\section*{Does the multipole series of a product of two Gaussians really stop?}

\textbf{Question.} I want to represent the electron density of a molecule by point multipoles, starting from a basis of Cartesian Gaussians. The density is then a sum of products of two primitives, which may sit on different atoms. Such a product need not be spherical, so I expected it to have moments of every rank. The claim I am trying to understand is that, for angular momenta $l_a$ and $l_b$, the moments about one particular point vanish above rank $l_a+l_b$. Which point is it, and how is this proved? Does it follow that the potential equals that of a finite set of point multipoles once I am outside the overlap region? I would like to see it worked through for two $p_x$ functions across the C=C bond of ethylene.

\bigskip

\textbf{Answer.} The point is the exponent-weighted mean $\mathbf P$ of the two centres, and the series about it does stop at rank $l_a+l_b$. The potential is that finite multipole sum plus a penetration term. The penetration term falls off like a Gaussian times a power of the distance, but there is no radius beyond which it is identically zero. Both statements are proved below.

\subsection*{Premises and conventions}

I use atomic units: lengths in bohr ($a_0$), charges in $e$, potentials in $E_h/e$, and $4\pi\varepsilon_0=1$. The two primitives are real, unnormalised Cartesian Gaussians with exponents $a,b>0$ and centres $\mathbf A,\mathbf B$:
\begin{equation}
\begin{aligned}
g_a(\mathbf r)&=e^{-a|\mathbf r-\mathbf A|^2}\prod_{\alpha=x,y,z}(r_\alpha-A_\alpha)^{i_\alpha},\\
g_b(\mathbf r)&=e^{-b|\mathbf r-\mathbf B|^2}\prod_{\alpha=x,y,z}(r_\alpha-B_\alpha)^{j_\alpha}.
\end{aligned}
\label{eq:prim}
\end{equation}
The powers are non-negative integers, with sums $l_a=i_x+i_y+i_z$ and $l_b=j_x+j_y+j_z$. I write $L=l_a+l_b$ and $R=|\mathbf A-\mathbf B|$. The product $\rho=g_ag_b$ is treated as a charge density in vacuum, with the potential
\begin{equation}
V(\mathbf r)=\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\label{eq:coulomb}
\end{equation}
The negative sign of the electron charge is left out of $\rho$ and is restored in Step 7.

For a vector $\mathbf s$ of length $s$ and direction $\hat{\mathbf s}$, let $C_{lm}(\hat{\mathbf s})$ be the real spherical harmonics in Racah's normalisation, with $m$ labelling the $2l+1$ functions of rank $l$. They obey
\begin{equation}
\int C_{lm}C_{l'm'}\,d\Omega=\frac{4\pi}{2l+1}\,\delta_{ll'}\delta_{mm'},
\qquad \sum_m C_{lm}^2=1 .
\label{eq:orth}
\end{equation}
The solid harmonics $H_{lm}(\mathbf s)=s^lC_{lm}(\hat{\mathbf s})$ are homogeneous polynomials of degree $l$ in the components of $\mathbf s$, and they satisfy Laplace's equation. For $s\ne t$, the Laplace expansion of the Coulomb kernel is
\begin{equation}
\frac1{|\mathbf s-\mathbf t|}=\sum_{l=0}^\infty\sum_m
\frac{r_<^{\,l}}{r_>^{\,l+1}}\,C_{lm}(\hat{\mathbf s})\,C_{lm}(\hat{\mathbf t}),
\label{eq:laplace}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $s$ and $t$. The multipole moments about a point $\mathbf O$ are defined by
\begin{equation}
Q_{lm}(\mathbf O)=\int\rho(\mathbf r)\,H_{lm}(\mathbf r-\mathbf O)\,d^3r .
\label{eq:defQ}
\end{equation}
All these integrals converge absolutely, because their integrands are polynomials times a decaying Gaussian.

\subsection*{Step 1: the two exponentials combine into one}

Define
\begin{equation}
p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p}.
\label{eq:P}
\end{equation}
Expanding the two squares and completing the square in $\mathbf r$ gives
\begin{equation}
\begin{aligned}
a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2
&=pr^2-2p\,\mathbf r\cdot\mathbf P+aA^2+bB^2\\
&=p|\mathbf r-\mathbf P|^2+aA^2+bB^2-pP^2 .
\end{aligned}
\end{equation}
In the constant term, put everything over the denominator $p$. The terms $a^{2}A^{2}$ and $b^{2}B^{2}$ cancel, leaving
\begin{equation}
\frac{(a+b)(aA^2+bB^2)-|a\mathbf A+b\mathbf B|^2}{p}
=\frac{ab}{p}|\mathbf A-\mathbf B|^2=\frac{ab}{p}R^2 .
\end{equation}
With $\mathbf s=\mathbf r-\mathbf P$, the product of the exponentials is therefore
\begin{equation}
e^{-a|\mathbf r-\mathbf A|^2}e^{-b|\mathbf r-\mathbf B|^2}=K\,e^{-ps^2},
\qquad K=e^{-abR^2/p}.
\label{eq:gpt}
\end{equation}
This function is spherically symmetric about $\mathbf P$. Since $\mathbf P-\mathbf A=(b/p)(\mathbf B-\mathbf A)$, the point $\mathbf P$ lies on the segment joining the centres, nearer to the one with the larger exponent.

\subsection*{Step 2: the prefactor is a polynomial of degree $L$}

Substituting $\mathbf r=\mathbf s+\mathbf P$ in the powers of \eqref{eq:prim} gives
\begin{equation}
\rho=K f(\mathbf s)\,e^{-ps^2},\qquad
f(\mathbf s)=\prod_\alpha(s_\alpha+P_\alpha-A_\alpha)^{i_\alpha}(s_\alpha+P_\alpha-B_\alpha)^{j_\alpha}.
\label{eq:poly}
\end{equation}
The function $f$ is a product of $L$ factors, each linear in one component of $\mathbf s$. It is thus a polynomial of degree $L$, and its part of highest degree is the single monomial $\prod_\alpha s_\alpha^{i_\alpha+j_\alpha}$ with coefficient 1. The displacements of $\mathbf P$ from the two centres enter the terms of lower degree. All the angular dependence of $\rho$ about $\mathbf P$ is contained in $f$.

\subsection*{Step 3: such a polynomial has no harmonics above rank $L$}

The homogeneous polynomials of degree $n$ in three variables form a vector space with the monomials as a basis. If the power of $s_x$ is $i$, the remaining degree can be shared between $s_y$ and $s_z$ in $n-i+1$ ways. Summing over $i$ from 0 to $n$ gives the dimension $(n+1)(n+2)/2$.

Now consider the functions $s^{2k}H_{lm}(\mathbf s)$ with integer $k\ge0$ and $l+2k=n$. Each lies in this space, because $s^2=s_x^2+s_y^2+s_z^2$ is a homogeneous quadratic polynomial. They are linearly independent, because on the unit sphere they reduce to distinct $C_{lm}$, which are orthogonal by \eqref{eq:orth}. Each allowed $l$ supplies $2l+1$ of them, so their number is
\begin{equation}
\begin{aligned}
n=2h:&\quad \sum_{k=0}^{h}(4h-4k+1)=(h+1)(2h+1),\\
n=2h+1:&\quad \sum_{k=0}^{h}(4h-4k+3)=(h+1)(2h+3).
\end{aligned}
\end{equation}
In both cases the count equals $(n+1)(n+2)/2$. A linearly independent set whose size equals the dimension is a basis. Applying this to each homogeneous part of $f$, of degree $n=0,\dots,L$, gives unique real coefficients $c_{klm}$ such that
\begin{equation}
\rho=K e^{-ps^2}\sum_{l+2k\le L}\sum_m c_{klm}\,s^{2k+l}\,C_{lm}(\hat{\mathbf s}).
\label{eq:decomp}
\end{equation}
On every sphere centred at $\mathbf P$, the density is a combination of spherical harmonics with $l\le L$.

\subsection*{Step 4: the moments about $\mathbf P$}

Write $Q_{lm}$ for $Q_{lm}(\mathbf P)$, insert \eqref{eq:decomp} into \eqref{eq:defQ}, and use $d^3r=s^2\,ds\,d\Omega$. By \eqref{eq:orth}, the angular integral selects the terms with the same $l$ and $m$ as the moment. The radial integral follows from the substitution $\tau=ps^2$:
\begin{equation}
\int_0^\infty s^{2k+2l+2}e^{-ps^2}ds
=\frac{1}{2p^{k+l+3/2}}\int_0^\infty\tau^{k+l+1/2}e^{-\tau}d\tau
=\frac{\Gamma(k+l+\tfrac32)}{2p^{k+l+3/2}} .
\label{eq:radial}
\end{equation}
If $l>L$, the sum \eqref{eq:decomp} contains no term to be selected. Hence
\begin{equation}
\boxed{\;
Q_{lm}=
\begin{cases}
\displaystyle\frac{2\pi K}{2l+1}\sum_{k=0}^{\lfloor(L-l)/2\rfloor}
c_{klm}\,\frac{\Gamma(k+l+\tfrac32)}{p^{k+l+3/2}}, & l\le L,\\
0, & l>L .
\end{cases}\;}
\label{eq:Q}
\end{equation}
This is the termination you asked about. It holds for any positive exponents and any separation, and it leaves at most $\sum_{l=0}^L(2l+1)=(L+1)^2$ non-zero moments.

For the primitives \eqref{eq:prim}, rank $L$ is in fact reached. At $l=L$ the sum in \eqref{eq:Q} has the single term $k=0$, so $Q_{Lm}$ is a positive multiple of $c_{0Lm}$. If every $c_{0Lm}$ were zero, the leading monomial of $f$ would equal $s^2$ times a polynomial. An identity between polynomials holds for complex arguments too. At $\mathbf s=(1,1,\mathrm i\sqrt2)$, however, $s_x^2+s_y^2+s_z^2$ vanishes and the monomial does not. At least one $Q_{Lm}$ is therefore non-zero.

\subsection*{Step 5: the potential at any distance}

The density extends to infinity, so every field point has charge both nearer to $\mathbf P$ and farther from it. Both branches of \eqref{eq:laplace} are needed. Insert \eqref{eq:laplace} and \eqref{eq:decomp} into \eqref{eq:coulomb}, with $\mathbf t=\mathbf r'-\mathbf P$. For each $t\ne s$ the expansion converges uniformly in the angles and may be integrated term by term. The sphere $t=s$ has zero volume and the Coulomb singularity is integrable, so this sphere contributes nothing. Orthogonality then gives, for $s>0$,
\begin{equation}
\begin{aligned}
V=K\sum_{l+2k\le L}\sum_m\frac{4\pi c_{klm}}{2l+1}\,C_{lm}(\hat{\mathbf s})
\Big[&\frac1{s^{l+1}}\int_0^s t^{2k+2l+2}e^{-pt^2}dt\\
&+s^l\int_s^\infty t^{2k+1}e^{-pt^2}dt\Big].
\end{aligned}
\label{eq:V}
\end{equation}
Write the first integral as the integral from 0 to $\infty$ minus the integral from $s$ to $\infty$. The complete integral is \eqref{eq:radial} and reproduces the moments \eqref{eq:Q}. The two integrals from $s$ to $\infty$ combine into one. The result is
\begin{equation}
\boxed{\;V=V_{\rm mp}+V_{\rm pen},\qquad
V_{\rm mp}=\sum_{l=0}^{L}\sum_m\frac{Q_{lm}\,C_{lm}(\hat{\mathbf s})}{s^{l+1}}\;}
\label{eq:split}
\end{equation}
with the penetration term
\begin{equation}
\begin{aligned}
V_{\rm pen}&=-K\sum_{l+2k\le L}\sum_m c_{klm}\,C_{lm}(\hat{\mathbf s})\,W_{kl}(s),\\
W_{kl}(s)&=\frac{4\pi}{(2l+1)\,s^{l+1}}\int_s^\infty t^{2k+1}\big(t^{2l+1}-s^{2l+1}\big)e^{-pt^2}dt .
\end{aligned}
\label{eq:pen}
\end{equation}
Here $V_{\rm mp}$ is the potential of point multipoles of ranks 0 to $L$ placed at $\mathbf P$. The term $V_{\rm pen}$ is determined by the part of the density that lies farther from $\mathbf P$ than the field point. No term has been dropped in reaching \eqref{eq:split}.

\subsection*{Step 6: the size of the penetration term}

The integrand of $W_{kl}$ is positive for $t>s$, so $W_{kl}>0$. For an upper bound, put $t=s+\xi$ with $\xi\ge0$, and let $\nu=2k+2l+1$. Three inequalities apply:
\begin{equation}
t^{2l+1}-s^{2l+1}\le(2l+1)\,\xi\,t^{2l},\qquad
t^\nu\le s^\nu e^{\nu\xi/s},\qquad
e^{-pt^2}\le e^{-ps^2}e^{-2p s\xi}.
\end{equation}
The first is the mean value theorem, the second follows from $1+\xi/s\le e^{\xi/s}$, and the third from $p\xi^2\ge0$. With these, what remains is the integral of $\xi e^{-\lambda\xi}$ over $\xi\ge0$, with $\lambda=2p s-\nu/s$. It equals $1/\lambda^2$ when $\lambda>0$. Thus
\begin{equation}
0<W_{kl}(s)\le\frac{4\pi\,s^{2k+l+2}\,e^{-ps^2}}{(2p s^2-\nu)^2}
\qquad\text{for }2p s^2>\nu .
\label{eq:bound}
\end{equation}
Every term of \eqref{eq:pen} has $2k+l\le L$ and $\nu\le2L+1$, and $|C_{lm}|\le1$ by \eqref{eq:orth}. The bound therefore covers all terms once $2p s^2>2L+1$, and
\begin{equation}
V-V_{\rm mp}=O\big(s^{L-2}e^{-ps^2}\big)\qquad(s\to\infty),
\label{eq:order}
\end{equation}
uniformly in direction. The difference decays faster than any inverse power of $s$, so it cannot be represented by further multipoles at $\mathbf P$.

The difference does not vanish throughout any open region, however distant. Each term of $V_{\rm mp}$ satisfies Laplace's equation for $s>0$, while $V$ satisfies Poisson's equation. Subtracting gives
\begin{equation}
\nabla^{2}V_{\rm pen}=-4\pi\rho\qquad(s>0).
\end{equation}
If $V_{\rm pen}$ were zero on an open set, $\rho$ would be zero there, and so would $f$. A polynomial that vanishes on an open set is the zero polynomial, which contradicts Step 2. I therefore take ``outside the overlap region'' to mean far enough from $\mathbf P$ for $|V_{\rm pen}|$ to be below a chosen tolerance. Inserting \eqref{eq:bound} into \eqref{eq:pen} gives a sufficient distance.

\subsection*{Step 7: other origins, and the whole density}

The termination depends on the choice of origin. Let
\begin{equation}
G(\mathbf s)=(p/\pi)^{3/2}e^{-ps^2}
\end{equation}
be the spherical Gaussian of unit charge at $\mathbf P$. The average of a harmonic function over a sphere equals its value at the centre. Integrating a harmonic polynomial against $G$, shell by shell, therefore returns its value at $\mathbf P$. For two $s$ primitives $\rho=Q_{00}G$, and so
\begin{equation}
Q_{lm}(\mathbf O)=Q_{00}\,H_{lm}(\mathbf P-\mathbf O).
\end{equation}
If $\mathbf P-\mathbf O=d\,\hat{\mathbf z}$ with $d\ne0$, then $Q_{l0}(\mathbf O)=Q_{00}d^l$ is non-zero at every rank, although the same density has a single non-zero moment about $\mathbf P$.

Now take an electron density built from finitely many primitives, $\sum_{\mu\kappa}D_{\mu\kappa}g_\mu g_\kappa$, with real coefficients $D_{\mu\kappa}$ that include any contraction and normalisation factors. The potential is linear in the density, so each product contributes \eqref{eq:split} multiplied by $-D_{\mu\kappa}$, the minus sign being that of the electron charge. If no primitive has angular momentum above $l_{\max}$, the electronic potential is that of finitely many point multipoles of rank at most $2l_{\max}$, plus the sum of the penetration terms. By \eqref{eq:P}, products on one atom have their site at that atom. Products on two atoms have one site on the joining segment for each distinct ratio of exponents.

\subsection*{Illustration: $p_x$ times $p_x$ across the C=C bond of ethylene}

Model the bond by two centres on the $z$ axis, each carrying one normalised $p_x$ primitive perpendicular to the bond. The assumed parameters are $R=2.5\,a_0$ (that is, $1.32$~\AA), $a=0.5\,a_0^{-2}$ and $b=0.3\,a_0^{-2}$. All numbers below belong to this model. Put the origin at $\mathbf P$, so that $\mathbf s=(x,y,z)$, with $\mathbf A$ at $z=-bR/p$ and $\mathbf B$ at $z=aR/p$. Then $p=0.80\,a_0^{-2}$, $K=0.310$, and $\mathbf P$ lies $0.9375\,a_0$ from $\mathbf A$.

\textbf{Moments.} The normalisation factor is $N_a=2\sqrt a\,(2a/\pi)^{3/4}$, and likewise $N_b$, so $K$ is replaced by $\tilde K=N_aN_bK$ in the formulas above. Both centres have zero $x$ coordinate, so $f=x^2$ and $L=2$. With
\begin{equation}
H_{20}=z^2-\tfrac12(x^2+y^2),\qquad H_{22c}=\tfrac{\sqrt3}{2}(x^2-y^2),
\end{equation}
the decomposition of Step 3 reads
\begin{equation}
x^2=\tfrac13s^2-\tfrac13H_{20}+\tfrac1{\sqrt3}H_{22c}.
\label{eq:x2}
\end{equation}
The first term has $k=1$, $l=0$, and the other two have $k=0$, $l=2$. There is no term with $l=1$, so the dipole about $\mathbf P$ vanishes even though the exponents differ. Using $\Gamma(\tfrac52)=\tfrac34\sqrt\pi$ in \eqref{eq:Q} gives the charge, which is the overlap integral $S$:
\begin{equation}
Q_{00}=S=\frac{\tilde K\pi^{3/2}}{2p^{5/2}}
=\Big(\frac{2\sqrt{ab}}{p}\Big)^{5/2}e^{-abR^2/p}=0.286.
\end{equation}
Using $\Gamma(\tfrac72)=\tfrac{15}{8}\sqrt\pi$ gives $Q_{2m}=3Sc_{02m}/(2p)$, that is,
\begin{equation}
Q_{20}=-\frac{S}{2p}=-0.179\,ea_0^2,\qquad
Q_{22c}=\frac{\sqrt3\,S}{2p}=0.309\,ea_0^2 .
\end{equation}
Every other moment about $\mathbf P$ is zero. By \eqref{eq:x2}, $-H_{20}+\sqrt3H_{22c}=3x^2-s^2$. With $u=x/s$, the whole multipole series is therefore
\begin{equation}
V_{\rm mp}=S\Big[\frac1s+\frac{3u^2-1}{2p s^3}\Big].
\label{eq:Vmp}
\end{equation}

\textbf{Moments about the bond midpoint.} Since $\partial_x^2G=(4p^2x^2-2p)G$, the density can be written as
\begin{equation}
\rho=2pS\,x^2G=S\Big(1+\frac{\partial_x^2}{2p}\Big)G .
\label{eq:deriv}
\end{equation}
Relative to the midpoint $\mathbf M$, the point $\mathbf P$ is displaced along $z$ by $d=(b-a)R/(2p)=-0.3125\,a_0$. Insert \eqref{eq:deriv} into \eqref{eq:defQ} and integrate by parts twice, which moves the derivatives onto $H_{l0}$. The polynomial $\partial_x^2H_{l0}$ is again harmonic, so the averaging rule of Step 7 applies. On the axis $H_{l0}=z^l$, and axial symmetry with Laplace's equation gives $\partial_x^2H_{l0}=-\tfrac12\partial_z^2H_{l0}$ there. Hence, for $l\ge2$,
\begin{equation}
Q_{l0}(\mathbf M)=S\Big[d^l-\frac{l(l-1)}{4p}\,d^{\,l-2}\Big].
\end{equation}
This gives $Q_{30}(\mathbf M)=0.159\,ea_0^3$ and $Q_{40}(\mathbf M)=-0.102\,ea_0^4$, whereas both ranks are absent about $\mathbf P$.

\textbf{Potential.} Equation \eqref{eq:V} with $k=l=0$, after one integration by parts, gives the potential of $G$ as $\Phi=\operatorname{erf}(w)/s$, where $w=\sqrt p\,s$. Derivatives commute with the convolution \eqref{eq:coulomb}, so \eqref{eq:deriv} implies $V=S[\Phi+\partial_x^2\Phi/(2p)]$. With $\eta=2\sqrt{p/\pi}\,e^{-w^2}$, the radial derivatives are
\begin{equation}
\Phi'=-\frac{\operatorname{erf}w}{s^2}+\frac{\eta}{s},\qquad
\Phi''=\frac{2\operatorname{erf}w}{s^3}-\frac{2\eta}{s^2}-2p\eta .
\end{equation}
Substituting them in $\partial_x^2\Phi=u^2\Phi''+(1-u^2)\Phi'/s$ and collecting the terms in $\operatorname{erf}w$ yields
\begin{equation}
V=V_{\rm mp}\operatorname{erf}w-S\eta\Big[u^2+\frac{3u^2-1}{2p s^2}\Big].
\label{eq:Vfull}
\end{equation}

Take the field point on the $x$ axis through $\mathbf P$, where $u^2=1$. There \eqref{eq:pen} and \eqref{eq:x2} give $V_{\rm mp}-V=\tilde K(\tfrac13W_{10}+\tfrac23W_{02})$, and \eqref{eq:bound} becomes
\begin{equation}
0<V_{\rm mp}-V\le\frac{4\pi}{3}\tilde K s^4e^{-ps^2}
\Big[\frac{1}{(2p s^2-3)^2}+\frac{2}{(2p s^2-5)^2}\Big]
\label{eq:bx}
\end{equation}
for $2p s^2>5$. The table evaluates \eqref{eq:Vmp}, \eqref{eq:Vfull} and \eqref{eq:bx} at four distances in this range, with potentials in millihartree per elementary charge.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s/a_0$ & $V_{\rm mp}$ & $V$ & $V_{\rm mp}-V$ & upper bound\\
\hline
2.0 & 187.540 & 169.969 & 17.571 & 177.679\\
2.5 & 137.172 & 134.626 & 2.547 & 6.504\\
3.0 & 108.489 & 108.228 & 0.261 & 0.451\\
3.5 & 89.982 & 89.963 & 0.018 & 0.027\\
\hline
\end{tabular}
\end{center}

On this axis the bracket in \eqref{eq:Vfull} equals $sV_{\rm mp}/S$, so the relative difference is a function of $w$ alone:
\begin{equation}
\delta(w)=\frac{V_{\rm mp}-V}{V_{\rm mp}}=\operatorname{erfc}w+\frac{2w}{\sqrt\pi}\,e^{-w^2},
\qquad
\frac{d\delta}{dw}=-\frac{4w^2}{\sqrt\pi}\,e^{-w^2}.
\end{equation}
It decreases monotonically from 1 towards 0 and passes 1\% at $w=2.38$. For the model bond this is $s=2.66\,a_0$, or $1.41$~\AA. Beyond that distance along the $x$ axis, the potential of the $p_x$--$p_x$ product differs by less than 1\% from that of one point charge and one point quadrupole at $\mathbf P$.

Step 6 showed that the penetration term decays faster than any inverse power of $s$, and the figure illustrates this with $V_{\rm mp}$, $V$ and their difference along the $x$ axis, on a logarithmic scale, for $R=2.5\,a_0$, $a=0.5\,a_0^{-2}$ and $b=0.3\,a_0^{-2}$. Towards $\mathbf P$ the multipole sum diverges while the full potential stays finite. Beyond the line at $s=2.66\,a_0$ the two agree to better than 1\%, and their difference keeps falling like a Gaussian times a power of $s$ without reaching zero.

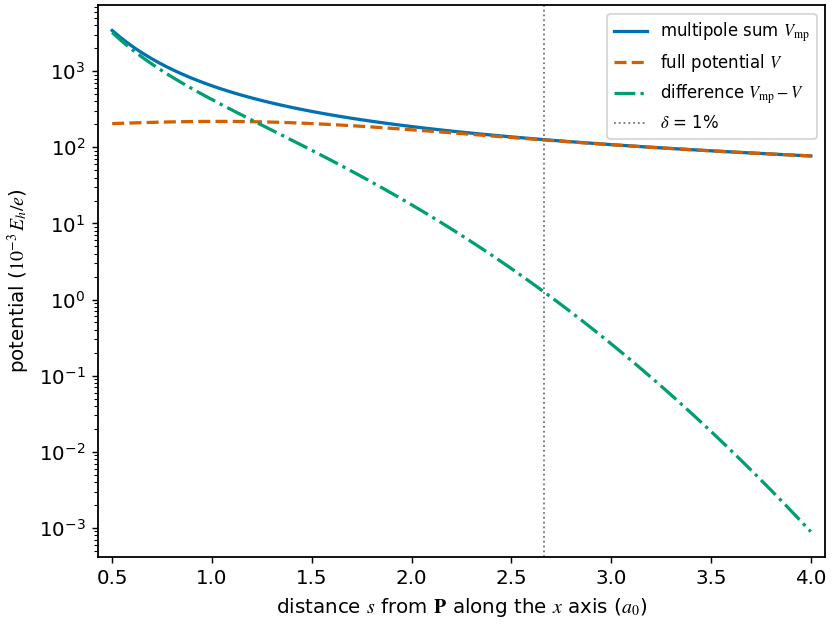

